\section{Gaunt and gauge parts of the Breit interaction in the $1s2p\,{}^3P$ term of Li$^+$}

\subsection{Problem}

The frequency-independent Breit interaction of two electrons in the Coulomb gauge is the sum $B=B_{\mathrm G}+B_{\mathrm{gau}}$ of a Gaunt part and a gauge part,
\begin{equation}
B_{\mathrm G}=-E_{\mathrm h}a_0\,\frac{\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2}{r_{12}},\qquad
B_{\mathrm{gau}}=E_{\mathrm h}a_0\,\frac{\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2-(\boldsymbol\alpha_1\cdot\mathbf n)(\boldsymbol\alpha_2\cdot\mathbf n)}{2r_{12}} .
\label{eq:breit}
\end{equation}
Here $\mathbf r_{12}=\mathbf r_1-\mathbf r_2$, $\mathbf n=\mathbf r_{12}/r_{12}$, and $\boldsymbol\alpha_1,\boldsymbol\alpha_2$ are the Dirac matrices of the two electrons in the standard representation. The product of the Hartree energy and the Bohr radius is $E_{\mathrm h}a_0=e^2/4\pi\varepsilon_0$, and the scalar $\alpha$ is the fine-structure constant. Momenta and angular momenta are divided by $\hbar$, so that $\mathbf p=-i\nabla$ and $\mathbf s=\boldsymbol\sigma/2$. Repeated Cartesian indices are summed.

Describe the $1s2p\,{}^3P$ term of Li$^+$ by $LS$-coupled, antisymmetrised products of a $1s$ orbital $a$ and a $2p$ orbital $b$. The normalised orbitals, with $b$ written for $m_l=+1$, are
\begin{equation}
a=\sqrt{\frac{\zeta^3}{\pi}}\,e^{-\zeta r},\qquad
b=\sqrt{\frac{\eta^5}{\pi}}\,(\mathbf u\cdot\mathbf r)\,e^{-\eta r},\qquad
\mathbf u=\frac{\hat{\mathbf x}+i\hat{\mathbf y}}{\sqrt2}.
\label{eq:orbitals}
\end{equation}
Take the assumed exponents $\zeta=3\,a_0^{-1}$ and $\eta=1\,a_0^{-1}$. They are those of a hydrogenic $1s$ electron bound by the full nuclear charge $3e$ and of a hydrogenic $2p$ electron bound by the screened charge $2e$. All energies computed below belong to this model. Treat $B$ in first order, between positive-energy spinors, and keep the leading order in $\alpha$ at fixed $\zeta$ and $\eta$.

The constants are $1/\alpha=137.036$, $E_{\mathrm h}=27.2114$~eV and $a_0=0.052918$~nm. An energy $E$ of 1~meV corresponds to a wavenumber $E/hc$ of $8.0655$~cm$^{-1}$.

\begin{enumerate}
\item[(a)] Reduce the Dirac transition current to two-component form and separate it into a convective and a spin part.
\item[(b)] Show that the gauge part is spin-free at order $\alpha^2$ and cancels the longitudinal part of the Gaunt interaction.
\item[(c)] Derive the orbit--orbit, spin--other-orbit and spin--spin operators, and identify the part of $B$ from which each comes.
\item[(d)] Find the expectation values of $B_{\mathrm G}$ and $B_{\mathrm{gau}}$ in the levels $J=0,1,2$ as functions of $\zeta$ and $\eta$.
\item[(e)] Evaluate them. How do the mean shift of the term and the contributions of $B$ to its fine-structure intervals change if the gauge part is omitted?
\end{enumerate}

\subsection{Solution}

\subsubsection*{(a) The current in the Pauli limit}

Let a Dirac spinor $\psi$ of energy $m_ec^2+\epsilon$ in the potential energy $V$ have the upper component $\varphi$ and the lower component $\chi$. The lower half of the Dirac equation reads $(2m_ec^2+\epsilon-V)\chi=\hbar c\,\boldsymbol\sigma\cdot\mathbf p\,\varphi$. We count $\epsilon$ and $V$ as quantities of order $E_{\mathrm h}=\alpha^2m_ec^2$ and use $\hbar/m_ec=\alpha a_0$. To leading order,
\begin{equation}
\chi=\frac{\alpha a_0}{2}\,\boldsymbol\sigma\cdot\mathbf p\,\varphi ,
\end{equation}
and $\varphi$ is a normalised Pauli spinor. The matrix $\boldsymbol\alpha$ connects upper with lower components. For two spinors labelled $\mu$ and $\nu$ we therefore have
\begin{equation}
\psi_\mu^\dagger\boldsymbol\alpha\,\psi_\nu=\alpha a_0\,\mathbf j_{\mu\nu},\qquad
\mathbf j_{\mu\nu}=\tfrac12\left[\varphi_\mu^\dagger\boldsymbol\sigma\,(\boldsymbol\sigma\cdot\mathbf p\,\varphi_\nu)+(\boldsymbol\sigma\cdot\mathbf p\,\varphi_\mu)^\dagger\boldsymbol\sigma\,\varphi_\nu\right].
\label{eq:current}
\end{equation}
Now insert $\sigma_i\sigma_k=\delta_{ik}+i\varepsilon_{ikl}\sigma_l$. The terms with $\delta_{ik}$ contain no spin matrix. The terms with $\varepsilon_{ikl}$ contribute $\tfrac12\varepsilon_{ikl}[\varphi_\mu^\dagger\sigma_l\nabla_k\varphi_\nu+(\nabla_k\varphi_\mu^\dagger)\sigma_l\varphi_\nu]$ to component $i$, and the product rule combines them into a curl. Thus $\mathbf j_{\mu\nu}=\mathbf j^{\mathrm c}_{\mu\nu}+\mathbf j^{\mathrm s}_{\mu\nu}$, with
\begin{equation}
\mathbf j^{\mathrm c}_{\mu\nu}=-\frac i2\left[\varphi_\mu^\dagger\nabla\varphi_\nu-(\nabla\varphi_\mu^\dagger)\varphi_\nu\right],\qquad
\mathbf j^{\mathrm s}_{\mu\nu}=\nabla\times\boldsymbol\Sigma_{\mu\nu},\qquad
\boldsymbol\Sigma_{\mu\nu}=\varphi_\mu^\dagger\,\mathbf s\,\varphi_\nu .
\label{eq:split}
\end{equation}
The first part is the convective current. The second is the curl of the spin density, and hence $\nabla\cdot\mathbf j^{\mathrm s}_{\mu\nu}=0$ for any pair of spinors. Both parts obey $\mathbf j_{\mu\nu}^*=\mathbf j_{\nu\mu}$.

A matrix element of $B$ contains one factor of the form \eqref{eq:current} for each electron. Its leading term therefore carries the constant
\begin{equation}
\kappa=E_{\mathrm h}a_0\,(\alpha a_0)^2=\alpha^2E_{\mathrm h}a_0^3 ,
\end{equation}
which is an energy times a volume. The currents $\mathbf j$ have the dimension of length$^{-4}$, so a double volume integral of two currents divided by $r_{12}$ is an inverse volume, and its product with $\kappa$ is an energy.

\subsubsection*{(b) The gauge part}

Let $\boldsymbol\partial$ denote the gradient with respect to $\mathbf r_{12}$; on a function of $\mathbf r_{12}$ it equals $\nabla_1$ and $-\nabla_2$. Because $\partial_i\partial_k r_{12}=(\delta_{ik}-n_in_k)/r_{12}$, the matrix elements of \eqref{eq:breit} between product states are
\begin{align}
\langle\mu\nu|B_{\mathrm G}|\mu'\nu'\rangle&=-\kappa\iint\frac{\mathbf j_{\mu\mu'}(\mathbf r_1)\cdot\mathbf j_{\nu\nu'}(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2 ,
\label{eq:gauntme}\\
\langle\mu\nu|B_{\mathrm{gau}}|\mu'\nu'\rangle&=\frac\kappa2\iint j_{\mu\mu',i}(\mathbf r_1)\,(\partial_i\partial_kr_{12})\,j_{\nu\nu',k}(\mathbf r_2)\,d^3r_1\,d^3r_2 .
\label{eq:gaugeme}
\end{align}
In \eqref{eq:gaugeme} write $\partial_i\partial_k=-\nabla_{1i}\nabla_{2k}$ and integrate by parts once in each coordinate. The surface terms vanish for exponentially decaying orbitals, which leaves
\begin{equation}
\langle\mu\nu|B_{\mathrm{gau}}|\mu'\nu'\rangle=-\frac\kappa2\iint\left[\nabla_1\cdot\mathbf j^{\mathrm c}_{\mu\mu'}(\mathbf r_1)\right]r_{12}\left[\nabla_2\cdot\mathbf j^{\mathrm c}_{\nu\nu'}(\mathbf r_2)\right]d^3r_1\,d^3r_2 .
\label{eq:div}
\end{equation}
The spin currents have dropped out because they are divergence-free. The convective currents contain no spin matrix, so the gauge part is spin-free at order $\alpha^2$.

To see which part of the Gaunt interaction it cancels, define the Fourier transform $\tilde f(\mathbf q)=\int f(\mathbf r)e^{-i\mathbf q\cdot\mathbf r}d^3r$. The transform of $1/r$ is $4\pi/q^2$. For two vector fields we introduce the scalar product
\begin{equation}
(\mathbf v|\mathbf w)=\iint\frac{\mathbf v^*(\mathbf r_1)\cdot\mathbf w(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2
=\frac2\pi\int_0^\infty\left\langle\tilde{\mathbf v}^*\cdot\tilde{\mathbf w}\right\rangle_\Omega dq ,
\label{eq:product}
\end{equation}
where $\langle\cdots\rangle_\Omega$ is the average over the directions $\hat{\mathbf q}$. The longitudinal part of a field is $\tilde{\mathbf v}^{\mathrm L}=\hat{\mathbf q}\,(\hat{\mathbf q}\cdot\tilde{\mathbf v})$ and the transverse part is $\tilde{\mathbf v}^{\mathrm T}=\tilde{\mathbf v}-\tilde{\mathbf v}^{\mathrm L}$. These parts are orthogonal in the product \eqref{eq:product}.

From $\nabla^2r=2/r$ the transform of $r$ is $-8\pi/q^4$ for $q\neq0$. The gauge kernel $\tfrac12\partial_i\partial_kr_{12}$ thus has the transform $(4\pi/q^2)\,\hat q_i\hat q_k$, which is the Coulomb kernel times the longitudinal projector. Equations \eqref{eq:gauntme} and \eqref{eq:gaugeme} become
\begin{align}
\langle\mu\nu|B_{\mathrm G}|\mu'\nu'\rangle&=-\kappa\,(\mathbf j^{\mathrm T}_{\mu'\mu}|\mathbf j^{\mathrm T}_{\nu\nu'})-\kappa\,(\mathbf j^{\mathrm L}_{\mu'\mu}|\mathbf j^{\mathrm L}_{\nu\nu'}),
\label{eq:gauntTL}\\
\langle\mu\nu|B_{\mathrm{gau}}|\mu'\nu'\rangle&=+\kappa\,(\mathbf j^{\mathrm L}_{\mu'\mu}|\mathbf j^{\mathrm L}_{\nu\nu'}).
\label{eq:gaugeL}
\end{align}
The longitudinal terms cancel in the sum, and the full Breit operator couples the transverse currents. The spin current has the transform $i\mathbf q\times\tilde{\boldsymbol\Sigma}$ and is transverse. The cancelled term therefore belongs wholly to the coupling of the two convective currents.

\subsubsection*{(c) The two-component operators}

For a function $f(\mathbf r)$, integration by parts in \eqref{eq:split} gives
\begin{equation}
\int f\,\mathbf j^{\mathrm c}_{\mu\nu}\,d^3r=\tfrac12\langle\mu|\{\mathbf p,f\}|\nu\rangle,\qquad
\int f\,\mathbf j^{\mathrm s}_{\mu\nu}\,d^3r=\langle\mu|\,\mathbf s\times(\nabla f)\,|\nu\rangle ,
\label{eq:rules}
\end{equation}
where the braces denote the anticommutator. Applied to each electron in turn, these rules convert the current integrals into operators on Pauli spinors.

\paragraph{Two convective currents.}
The Gaunt and gauge parts give, respectively,
\begin{equation}
H_{\mathrm G}^{\mathrm{cc}}=-\frac\kappa4\left\{p_{1i},\left\{p_{2i},\frac1{r_{12}}\right\}\right\},\qquad
H_{\mathrm{gau}}=\frac\kappa8\left\{p_{1i},\left\{p_{2k},\partial_i\partial_kr_{12}\right\}\right\}.
\end{equation}
Their sum is $-\tfrac14\kappa\{p_{1i},\{p_{2k},T_{ik}\}\}$, with the kernel
\begin{equation}
T_{ik}=\frac{\delta_{ik}}{r_{12}}-\frac12\,\partial_i\partial_kr_{12}=\frac{\delta_{ik}+n_in_k}{2r_{12}} .
\end{equation}
This kernel is symmetric, and $\partial_iT_{ik}=0$ because $\partial^2r_{12}=2/r_{12}$. Both momenta can therefore be moved to the right, and the sum is the orbit--orbit operator
\begin{equation}
H_{\mathrm{oo}}=H_{\mathrm G}^{\mathrm{cc}}+H_{\mathrm{gau}}=-\kappa\,\frac{\delta_{ik}+n_in_k}{2r_{12}}\,p_{1i}\,p_{2k}.
\label{eq:oo}
\end{equation}

\paragraph{One spin current and one convective current.}
By \eqref{eq:div} the gauge part does not contribute. In \eqref{eq:gauntme}, the spin current of electron 1 and the convective current of electron 2 give $-\kappa\,[\mathbf s_1\times\boldsymbol\partial(1/r_{12})]\cdot\mathbf p_2$. The order of the factors is immaterial, since the curl of a gradient vanishes. Using $\boldsymbol\partial(1/r_{12})=-\mathbf r_{12}/r_{12}^3$ and adding the term with the electrons interchanged, we obtain the spin--other-orbit operator
\begin{equation}
H_{\mathrm{soo}}=\frac{\kappa}{r_{12}^3}\left[\mathbf s_1\cdot(\mathbf r_{12}\times\mathbf p_2)-\mathbf s_2\cdot(\mathbf r_{12}\times\mathbf p_1)\right].
\label{eq:soo}
\end{equation}

\paragraph{Two spin currents.}
The gauge part again does not contribute. The second rule in \eqref{eq:rules}, used twice in \eqref{eq:gauntme}, gives
\begin{equation}
H_{\mathrm{ss}}=-\kappa\,(\mathbf s_1\times\nabla_1)\cdot(\mathbf s_2\times\nabla_2)\frac1{r_{12}}
=\kappa\left[\mathbf s_1\cdot\mathbf s_2\,\partial^2-(\mathbf s_1\cdot\boldsymbol\partial)(\mathbf s_2\cdot\boldsymbol\partial)\right]\frac1{r_{12}} ,
\end{equation}
with the derivatives acting on $1/r_{12}$. As a distribution, $\partial_i\partial_k(1/r_{12})=(3n_in_k-\delta_{ik})/r_{12}^3-(4\pi/3)\,\delta_{ik}\,\delta(\mathbf r_{12})$, where the first term is integrated over angles first. Hence
\begin{equation}
H_{\mathrm{ss}}=\kappa\left[\frac{\mathbf s_1\cdot\mathbf s_2-3(\mathbf s_1\cdot\mathbf n)(\mathbf s_2\cdot\mathbf n)}{r_{12}^3}-\frac{8\pi}3\,\mathbf s_1\cdot\mathbf s_2\,\delta(\mathbf r_{12})\right].
\label{eq:ss}
\end{equation}
The Pauli limits of the two parts of the Breit operator are therefore
\begin{equation}
B_{\mathrm G}\to H_{\mathrm G}^{\mathrm{cc}}+H_{\mathrm{soo}}+H_{\mathrm{ss}},\qquad
B_{\mathrm{gau}}\to H_{\mathrm{gau}}=H_{\mathrm{oo}}-H_{\mathrm G}^{\mathrm{cc}} .
\end{equation}

\subsubsection*{(d) Expectation values in the $^3P$ term}

\paragraph{Dependence on $J$.}
The operators $H_{\mathrm G}^{\mathrm{cc}}$ and $H_{\mathrm{gau}}$ are spin-free and rotationally invariant, so each has one value in all nine states of the term. Call these values $E_{\mathrm G}^{\mathrm{cc}}$ and $E_{\mathrm{gau}}$. The contact term of \eqref{eq:ss} has zero expectation value, because the spatial function of a triplet is antisymmetric and vanishes at $\mathbf r_1=\mathbf r_2$.

The operator \eqref{eq:soo} is a sum of scalar products of a spin vector and an orbital vector. By the Wigner--Eckart theorem it is proportional, within the term, to $X=\mathbf L\cdot\mathbf S$. The dipolar part of \eqref{eq:ss} is a scalar product of two tensors of rank 2 and is proportional to $X^2+\tfrac12X-\tfrac13L(L+1)S(S+1)$. For $L=S=1$ the eigenvalues of $X$ are $\tfrac12J(J+1)-2$, and the Breit shift of level $J$ takes the form
\begin{equation}
E_J=E_{\mathrm G}^{\mathrm{cc}}+E_{\mathrm{gau}}+A\,X+D\,(6X^2+3X-8).
\label{eq:EJ}
\end{equation}
For $J=0,1,2$ the coefficient of $A$ is $-2,-1,1$ and that of $D$ is $10,-5,1$. Thus $A$ and $D$ are the spin--other-orbit and spin--spin energies of the level $J=2$, and one state of that level fixes all four constants.

We choose the state $J=M_J=2$, the single determinant of the orbitals \eqref{eq:orbitals} with both spins up. Its expectation value is a direct minus an exchange matrix element. The convective current of the real orbital $a$ vanishes, so $\mathbf j_{aa}$ has no longitudinal part, and \eqref{eq:gauntTL} and \eqref{eq:gaugeL} give
\begin{equation}
\langle B_{\mathrm G}\rangle=-\kappa\,(\mathbf j_{aa}|\mathbf j_{bb})+\kappa\,(\mathbf j_{ab}|\mathbf j_{ab}),\qquad
\langle B_{\mathrm{gau}}\rangle=-\kappa\,(\mathbf j^{\mathrm L}_{ab}|\mathbf j^{\mathrm L}_{ab}).
\label{eq:det}
\end{equation}

\paragraph{Densities and currents.}
Put $\lambda=\zeta+\eta$, $\Delta=\zeta-\eta$ and $N=\sqrt{\zeta^3\eta^5}/\pi$. The densities are $\rho_{aa}=a^2$, $\rho_{bb}=|b|^2$ and $\rho_{ab}=ab$. With both spins up, each spin density is $\boldsymbol\Sigma=\tfrac12\rho\,\hat{\mathbf z}$, and so
\begin{equation}
\tilde{\mathbf j}^{\mathrm s}_{\mu\nu}=\tfrac i2\,(\mathbf q\times\hat{\mathbf z})\,\tilde\rho_{\mu\nu}.
\label{eq:spinq}
\end{equation}
The nonvanishing convective currents follow from \eqref{eq:split}:
\begin{equation}
\mathbf j^{\mathrm c}_{bb}=\frac{\eta^5}{2\pi}\,e^{-2\eta r}\,\hat{\mathbf z}\times\mathbf r,\qquad
\mathbf j^{\mathrm c}_{ab}=-\frac{iN}2\,e^{-\lambda r}\left[\mathbf u+\Delta\,\frac{(\mathbf u\cdot\mathbf r)\,\mathbf r}{r}\right].
\end{equation}
The transforms of $e^{-tr}/r$ and $e^{-tr}$ are $4\pi/(t^2+q^2)$ and $8\pi t/(t^2+q^2)^2$, and each factor $\mathbf r$ becomes $i\nabla_{\mathbf q}$. Write $Q_a=4\zeta^2+q^2$, $Q_b=4\eta^2+q^2$ and $Q=\lambda^2+q^2$, and let $\theta$ be the angle between $\mathbf q$ and $\hat{\mathbf z}$. Then
\begin{gather}
\tilde\rho_{aa}=\frac{16\zeta^4}{Q_a^2},\qquad
\tilde\rho_{bb}=64\eta^6\left[\frac1{Q_b^3}-\frac{3q^2\sin^2\theta}{Q_b^4}\right],\qquad
\tilde\rho_{ab}=-\frac{32\pi iN\lambda\,\mathbf u\cdot\mathbf q}{Q^3},
\label{eq:rhoq}\\
\tilde{\mathbf j}^{\mathrm c}_{bb}=\frac{32i\eta^6\,\mathbf q\times\hat{\mathbf z}}{Q_b^3},\qquad
\tilde{\mathbf j}^{\mathrm c}_{ab}=-8\pi iN\left[\frac{\zeta\,\mathbf u}{Q^2}-\frac{2\Delta\,(\mathbf u\cdot\mathbf q)\,\mathbf q}{Q^3}\right],
\label{eq:jq}
\end{gather}
where $\lambda+\Delta=2\zeta$ has been used in the last expression.

The exchange terms require three integrals, each an Euler beta function:
\begin{equation}
\int_0^\infty\frac{dq}{Q^4}=\frac{5\pi}{2^5\lambda^7},\qquad
\int_0^\infty\frac{q^2\,dq}{Q^5}=\frac{5\pi}{2^8\lambda^7},\qquad
\int_0^\infty\frac{q^4\,dq}{Q^6}=\frac{3\pi}{2^9\lambda^7}.
\label{eq:intx}
\end{equation}
The direct terms require two more:
\begin{equation}
\int_0^\infty\frac{q^2\,dq}{Q_a^2Q_b^3}=\frac{\pi(\zeta+4\eta)}{2^{11}\zeta\eta^3\lambda^4},\qquad
\int_0^\infty\frac{q^4\,dq}{Q_a^2Q_b^4}=\frac{\pi(\zeta+5\eta)}{2^{12}\eta^3\lambda^5}.
\label{eq:intd}
\end{equation}
These follow by differentiating $\int_0^\infty q^2\,dq/(Q_aQ_b)=\pi/4\lambda$ with respect to $\zeta^2$ and $\eta^2$, with the substitution $q^2=Q_b-4\eta^2$ for one factor $q^2$ in the second.

\paragraph{Spin-free terms.}
Since $\mathbf j^{\mathrm c}_{aa}=0$, the coupling of two convective currents is a pure exchange term. The second term of $\tilde{\mathbf j}^{\mathrm c}_{ab}$ is parallel to $\mathbf q$, so the transverse part comes from the term in $\mathbf u$. With $\langle|\mathbf u\cdot\hat{\mathbf q}|^2\rangle_\Omega=\tfrac13$, the transverse and longitudinal parts of $\kappa(\mathbf j^{\mathrm c}_{ab}|\mathbf j^{\mathrm c}_{ab})$ are
\begin{align}
E_{\mathrm T}&=\frac{2\kappa}\pi\,(8\pi N)^2\,\frac23\int_0^\infty\frac{\zeta^2}{Q^4}\,dq=\kappa\,\frac{40\,\zeta^5\eta^5}{3\lambda^7},
\label{eq:ET}\\
E_{\mathrm L}&=\frac{2\kappa}\pi\,(8\pi N)^2\,\frac13\int_0^\infty\left[\frac\zeta{Q^2}-\frac{2\Delta q^2}{Q^3}\right]^2dq
=\kappa\,\frac{\zeta^3\eta^5\,(13\zeta^2+4\zeta\eta+3\eta^2)}{3\lambda^7}.
\label{eq:EL}
\end{align}
In the second line, \eqref{eq:intx} produces the polynomial $20\zeta^2-10\zeta\Delta+3\Delta^2$, which has been rewritten with $\Delta=\zeta-\eta$. According to \eqref{eq:det},
\begin{equation}
E_{\mathrm G}^{\mathrm{cc}}=E_{\mathrm T}+E_{\mathrm L},\qquad
E_{\mathrm{gau}}=-E_{\mathrm L},\qquad
\langle H_{\mathrm{oo}}\rangle=E_{\mathrm T}.
\label{eq:spinfree}
\end{equation}
Both $E_{\mathrm T}$ and $E_{\mathrm L}$ are positive for all positive exponents, so the gauge part lowers the triplet term.

How much of the convective Gaunt energy does the gauge part remove, and how does this share depend on the screening of the $2p$ electron? The figure shows $E_{\mathrm T}+E_{\mathrm L}$, $E_{\mathrm T}$ and $E_{\mathrm L}$ at fixed $\zeta=3\,a_0^{-1}$, for $\eta$ from $0.50\,a_0^{-1}$ to $1.5\,a_0^{-1}$, the exponents of a hydrogenic $2p$ electron bound by the charges $e$ and $3e$. All three energies grow by more than an order of magnitude as the $2p$ orbital contracts, but the curves stay nearly parallel on the logarithmic scale: the removed fraction $E_{\mathrm L}/(E_{\mathrm T}+E_{\mathrm L})$ rises only from $0.26$ to $0.28$.

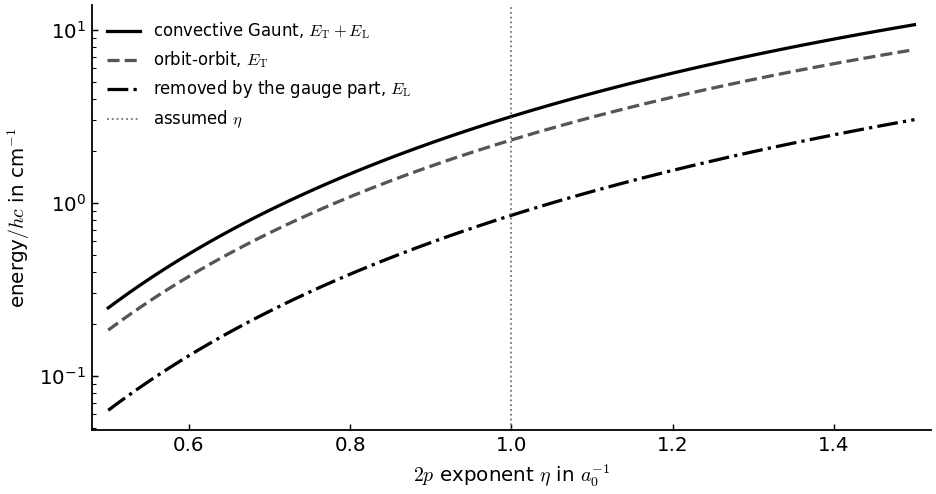

\paragraph{Spin--other-orbit term.}
The direct contribution couples the spin current of the $1s$ electron to the convective current of the $2p$ electron. With $\langle|\mathbf q\times\hat{\mathbf z}|^2\rangle_\Omega=\tfrac23q^2$,
\begin{equation}
A_{\mathrm{dir}}=-\kappa\,(\mathbf j^{\mathrm s}_{aa}|\mathbf j^{\mathrm c}_{bb})
=-\frac{2^{10}\kappa\,\zeta^4\eta^6}{3\pi}\int_0^\infty\frac{q^2\,dq}{Q_a^2Q_b^3}
=-\kappa\,\frac{\zeta^3\eta^3(\zeta+4\eta)}{6\lambda^4}.
\label{eq:Adir}
\end{equation}
For the exchange contribution, \eqref{eq:spinq} and \eqref{eq:rhoq} give $\tilde{\mathbf j}^{\mathrm s}_{ab}=16\pi N\lambda\,(\mathbf u\cdot\mathbf q)(\mathbf q\times\hat{\mathbf z})/Q^3$. This vector is orthogonal to the term of $\tilde{\mathbf j}^{\mathrm c}_{ab}$ along $\mathbf q$. In the remaining term we use $\mathbf u^*\cdot(\mathbf q\times\hat{\mathbf z})=i\,\mathbf u^*\cdot\mathbf q$ and find $\tilde{\mathbf j}^{\mathrm c\,*}_{ab}\cdot\tilde{\mathbf j}^{\mathrm s}_{ab}=-2^7\pi^2N^2\zeta\lambda\,|\mathbf u\cdot\mathbf q|^2/Q^5$. The two cross terms in $(\mathbf j_{ab}|\mathbf j_{ab})$ then add to
\begin{equation}
A_{\mathrm{ex}}=2\kappa\,\mathrm{Re}\,(\mathbf j^{\mathrm c}_{ab}|\mathbf j^{\mathrm s}_{ab})
=-\frac{2^9\pi\kappa N^2\zeta\lambda}{3}\int_0^\infty\frac{q^2\,dq}{Q^5}
=-\kappa\,\frac{10\,\zeta^4\eta^5}{3\lambda^6},
\label{eq:Aex}
\end{equation}
and $A=A_{\mathrm{dir}}+A_{\mathrm{ex}}$.

\paragraph{Spin--spin term.}
The product of two spin currents contains the factor $\tfrac14q^2\sin^2\theta=\tfrac16q^2[1-P_2(\cos\theta)]$, where $P_2$ is the Legendre polynomial. By Parseval's theorem the isotropic part contributes $(2\pi\kappa/3)\int(|\rho_{ab}|^2-\rho_{aa}\rho_{bb})\,d^3r$. This is the contact term, and it vanishes because $|\rho_{ab}|^2=\rho_{aa}\rho_{bb}$ at every point. The part with $P_2$ is
\begin{equation}
D=\frac\kappa{3\pi}\int_0^\infty q^2\left\langle P_2(\cos\theta)\left(\tilde\rho_{aa}\tilde\rho_{bb}-|\tilde\rho_{ab}|^2\right)\right\rangle_\Omega dq .
\end{equation}
We insert \eqref{eq:rhoq} and use $|\mathbf u\cdot\mathbf q|^2=\tfrac12q^2\sin^2\theta$, $\langle P_2\rangle_\Omega=0$ and $\langle P_2\sin^2\theta\rangle_\Omega=-\tfrac2{15}$. The integrals \eqref{eq:intx} and \eqref{eq:intd} then give
\begin{align}
D&=\frac{2^{11}\kappa\,\zeta^4\eta^6}{15\pi}\int_0^\infty\frac{q^4\,dq}{Q_a^2Q_b^4}+\frac{2^{10}\pi\kappa N^2\lambda^2}{45}\int_0^\infty\frac{q^4\,dq}{Q^6}\nonumber\\
&=\kappa\,\frac{\zeta^4\eta^3(\zeta+5\eta)+4\zeta^3\eta^5}{30\lambda^5}
=\kappa\,\frac{\zeta^3\eta^3(\zeta+4\eta)}{30\lambda^4}.
\label{eq:D}
\end{align}
Each of the results \eqref{eq:ET}, \eqref{eq:EL}, \eqref{eq:Adir}, \eqref{eq:Aex} and \eqref{eq:D} is $\kappa$ times a homogeneous function of degree 3 in the exponents, and is therefore an energy.

\subsubsection*{(e) Numbers}

The energy scale is
\begin{equation}
\kappa a_0^{-3}=\alpha^2E_{\mathrm h}=1.4490\ \mathrm{meV},\qquad
\frac{\alpha^2E_{\mathrm h}}{hc}=11.687\ \mathrm{cm}^{-1}.
\end{equation}
The assumed exponents give $\lambda=4.0\,a_0^{-1}$, and the formulas of part (d) yield
\begin{align}
E_{\mathrm T}&=0.1978\,\kappa a_0^{-3}=0.2866\ \mathrm{meV},\\
E_{\mathrm L}&=0.07251\,\kappa a_0^{-3}=0.1051\ \mathrm{meV},\\
A_{\mathrm{dir}}&=-0.1230\,\kappa a_0^{-3}=-0.1783\ \mathrm{meV},\\
A_{\mathrm{ex}}&=-0.06592\,\kappa a_0^{-3}=-0.09552\ \mathrm{meV},\\
D&=0.02461\,\kappa a_0^{-3}=0.03566\ \mathrm{meV}.
\end{align}
The spin--other-orbit constant is thus $A=-0.2738$~meV. Equations \eqref{eq:EJ} and \eqref{eq:spinfree} give the following shifts of the three levels, expressed as wavenumbers in cm$^{-1}$.

\begin{center}
\begin{tabular}{lrrr}
\hline
Contribution & $J=0$ & $J=1$ & $J=2$\\
\hline
Gaunt, convective & $3.159$ & $3.159$ & $3.159$\\
Gaunt, spin--other-orbit & $4.417$ & $2.208$ & $-2.208$\\
Gaunt, spin--spin & $2.876$ & $-1.438$ & $0.288$\\
\hline
Gaunt, total & $10.452$ & $3.929$ & $1.238$\\
Gauge & $-0.847$ & $-0.847$ & $-0.847$\\
\hline
Breit, $E_J/hc$ & $9.604$ & $3.082$ & $0.390$\\
\hline
\end{tabular}
\end{center}

With the weights $2J+1=1,3,5$, the coefficients of $A$ and of $D$ in \eqref{eq:EJ} each sum to zero. The mean Breit shift of the term is therefore the orbit--orbit energy, $E_{\mathrm T}/hc=2.311$~cm$^{-1}$. Without the gauge part the mean shift would be $(E_{\mathrm T}+E_{\mathrm L})/hc=3.159$~cm$^{-1}$. The fraction of the convective Gaunt energy that is longitudinal, and that the gauge part removes, is
\begin{equation}
\frac{E_{\mathrm L}}{E_{\mathrm T}+E_{\mathrm L}}=\frac{13\zeta^2+4\zeta\eta+3\eta^2}{53\zeta^2+4\zeta\eta+3\eta^2}=0.268.
\end{equation}

The spin-free terms cancel in the differences between levels, so the contributions of $B$ to the fine-structure intervals are
\begin{align}
\frac{E_0-E_1}{hc}&=\frac{15D-A}{hc}=6.523\ \mathrm{cm}^{-1},\\
\frac{E_1-E_2}{hc}&=\frac{-2A-6D}{hc}=2.691\ \mathrm{cm}^{-1}.
\end{align}
At order $\alpha^2$ both come wholly from the Gaunt part. Omitting the gauge part leaves them unchanged and raises each of the three levels of the model by the same amount, $E_{\mathrm L}/hc=0.847$~cm$^{-1}$.